# Critical iron disilicide nucleus in cooled silicon

## Problem

A grain of multicrystalline silicon holds dissolved iron that saturates it at $T_s=$ 1200 K. It is cooled slowly to $T=$ 1000 K, and all the iron stays in solution. A spherical nucleus of FeSi₂ may then form inside the grain, away from its boundaries.

The model has these assumed parameters:

- solution enthalpy $H=$ 3.0 eV per iron atom, with solubility $c_{eq}\propto e^{-H/kT}$;
- precipitate volume per iron atom $\Omega=$ 0.038 nm³;
- interface energy $\gamma=$ 0.4 J/m²;
- linear misfit $\varepsilon=$ 0.04, meaning that the stress-free nucleus has $1+\varepsilon$ times the radius of the stress-free cavity it fills.

The nucleus is rigid and bonded to an infinite, isotropic, linearly elastic matrix. The shear modulus $G$ follows from the compiled silicon values (Oses 2018) $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa through the Voigt average $G=(C_{11}-C_{12}+3C_{44})/5$. The quantities $H,\Omega,\gamma,\varepsilon$ and $G$ are taken as independent of temperature.

Predict how the critical radius $r^*$ and the nucleation barrier $\Delta G^*$ respond to each change, first by reasoning and then by calculation. Each change starts from the reference state.

- **A.** The interface energy falls to 9/10 of its value.
- **B.** The dissolved iron concentration is halved at the same temperature.
- **C.** The grain is cooled further, to 900 K, with all iron still dissolved.
- **D.** The misfit is (i) reversed in sign, (ii) removed, (iii) doubled.

## Solution

### The result to be used

**Driving force.** Let $S=c/c_{eq}$ be the supersaturation relative to unstrained bulk FeSi₂ with a flat interface. In a dilute solution, moving one iron atom into that bulk phase, with silicon supplied by the matrix, releases $kT\ln S$. Since $c=c_{eq}(T_s)$,

$$kT\ln S=kT\left(\frac{H}{kT}-\frac{H}{kT_s}\right)=H\left(1-\frac{T}{T_s}\right).$$

**Strain energy.** To leading order in $\varepsilon$, a nucleus of radius $r$ displaces the matrix radially by $u=\varepsilon r^3/\rho^2$ at distance $\rho$ from its centre. The strains are $-2\varepsilon r^3/\rho^3$ radially and $\varepsilon r^3/\rho^3$ in each of the two tangential directions. Their sum is zero, so the elastic energy density is $G$ times the sum of their squares. Per volume of nucleus this gives

$$e=\frac{3}{4\pi r^3}\int_r^\infty 6G\varepsilon^2\frac{r^6}{\rho^6}\,4\pi\rho^2\,d\rho=6G\varepsilon^2 .$$

This density does not depend on $r$, so it subtracts directly from the chemical driving force per volume.

**Critical nucleus.** The work of forming a nucleus is

$$\Delta G(r)=4\pi r^2\gamma-\frac{4\pi}{3}r^3g,\qquad g=\frac{kT\ln S}{\Omega}-e .$$

Its derivative is $8\pi r\gamma-4\pi r^2g$. For $g>0$ this changes from positive to negative at the critical radius, where $\Delta G$ has its maximum:

$$r^*=\frac{2\gamma}{g},\qquad \Delta G^*=\frac{16\pi\gamma^3}{3g^2}.$$

For $g\le 0$ the derivative is positive at every $r>0$. The work then rises without a maximum, and no critical nucleus exists.

### Prediction by reasoning

**A. Lower interface energy.** $g$ is unchanged. The radius scales as $\gamma$ and the barrier as $\gamma^3$, so both fall, the barrier by the larger factor.

**B. Half the iron.** $S$ is halved, so $g$ loses $kT\ln 2/\Omega$. Both $r^*$ and $\Delta G^*$ rise. Without strain, $g$ would fall by the fraction $\ln2/\ln S$. With strain the same loss is taken from a smaller $g$, so the fractional fall is larger.

**C. Further cooling.** The factor $kT$ falls, but $\ln S$ grows faster: their product $H(1-T/T_s)$ rises linearly on cooling. Here it goes from $H/6$ to $H/4$, a factor of 3/2. Because $e$ stays fixed, $g$ grows by more than 3/2. Hence $r^*$ falls below 2/3 of its reference value and $\Delta G^*$ below 4/9.

The ratio $\Delta G^*/kT$ needs a separate check, because its denominator also falls. At fixed $\gamma$ it varies as $1/(Tg^2)$, and

$$\frac{d}{dT}\ln\frac{\Delta G^*}{kT}=-\frac1T+\frac{2H}{\Omega T_s g}.$$

Since $g\le H(1-T/T_s)/\Omega$, the right side is positive whenever $g>0$ and $T>T_s/3$. These conditions hold over the whole cooling step, so the ratio falls on cooling too.

**D. Changed misfit.** The strain energy contains $\varepsilon^2$.

- (i) Reversing the sign changes nothing.
- (ii) Removing the misfit raises $g$ by $e$, so $r^*$ and $\Delta G^*$ fall.
- (iii) Doubling the misfit multiplies $e$ by 4. This either enlarges the critical nucleus or, if $4e\ge kT\ln S/\Omega$, abolishes it. The numbers decide.

### Calculation

The shear modulus is $G=$ 68.0 GPa. In the reference state:

- $kT\ln S=$ 0.500 eV, so $S=$ 331;
- $kT\ln S/\Omega=$ 2.11 GPa;
- $e=$ 0.653 GPa.

The energy densities are written in GPa, which equals GJ/m³. Inserting each change into the formulas gives:

| State | $g$ / GPa | $r^*$ / nm | $\Delta G^*$ / eV | $\Delta G^*/kT$ |
|---|---:|---:|---:|---:|
| Reference | 1.45 | 0.550 | 3.16 | 36.7 |
| A: $\gamma$ at 9/10 | 1.45 | 0.495 | 2.31 | 26.7 |
| B: iron halved | 1.20 | 0.665 | 4.62 | 53.7 |
| C: cooled further | 2.51 | 0.319 | 1.06 | 13.7 |
| D(i): misfit reversed | 1.45 | 0.550 | 3.16 | 36.7 |
| D(ii): misfit removed | 2.11 | 0.379 | 1.51 | 17.5 |
| D(iii): misfit doubled | −0.505 | none | none | none |

The factors relative to the reference state are:

| Change | Factor in $r^*$ | Factor in $\Delta G^*$ |
|---|---:|---:|
| A | 0.900 | 0.729 |
| B | 1.21 | 1.46 |
| C | 0.580 | 0.336 |
| D(i) | 1 | 1 |
| D(ii) | 0.690 | 0.476 |

In B, C and D(ii), where $\gamma$ is fixed, the barrier factor is the square of the radius factor. In A it is the cube.

**The doubled misfit.** Here $g<0$, so no critical nucleus exists at 1000 K. The limiting misfit at this temperature follows from $g=0$:

$$\varepsilon_c=\sqrt{\frac{kT\ln S}{6G\Omega}},$$

which is 0.0719. The doubled misfit, 0.0800, exceeds it.

Cooling can restore the driving force. With strain energy $4e$, the condition $g>0$ becomes

$$T<T_s\left(1-\frac{4e\Omega}{H}\right),$$

where the right side is 952 K. At 900 K the doubled misfit therefore permits a critical nucleus again, with $r^*=$ 1.46 nm and $\Delta G^*=$ 22.2 eV.

The plot below shows $g$ against the misfit at 1000 K and 900 K, with the dissolved iron concentration, $H$, $\Omega$ and $G$ held at their reference values. A critical nucleus exists only where a curve lies above $g=0$. At the doubled misfit the curve for 1000 K lies below this line and the one for 900 K above it.

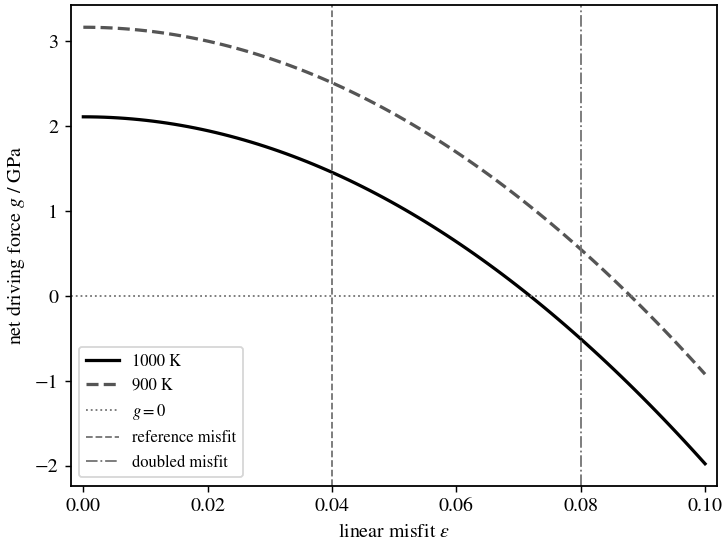

**Answer.** Lower interface energy, further cooling and removal of misfit reduce both the critical radius and the barrier. Halving the iron raises both. Reversing the misfit leaves them unchanged, and doubling it abolishes the critical nucleus at 1000 K. These numbers belong to the model with its assumed parameters.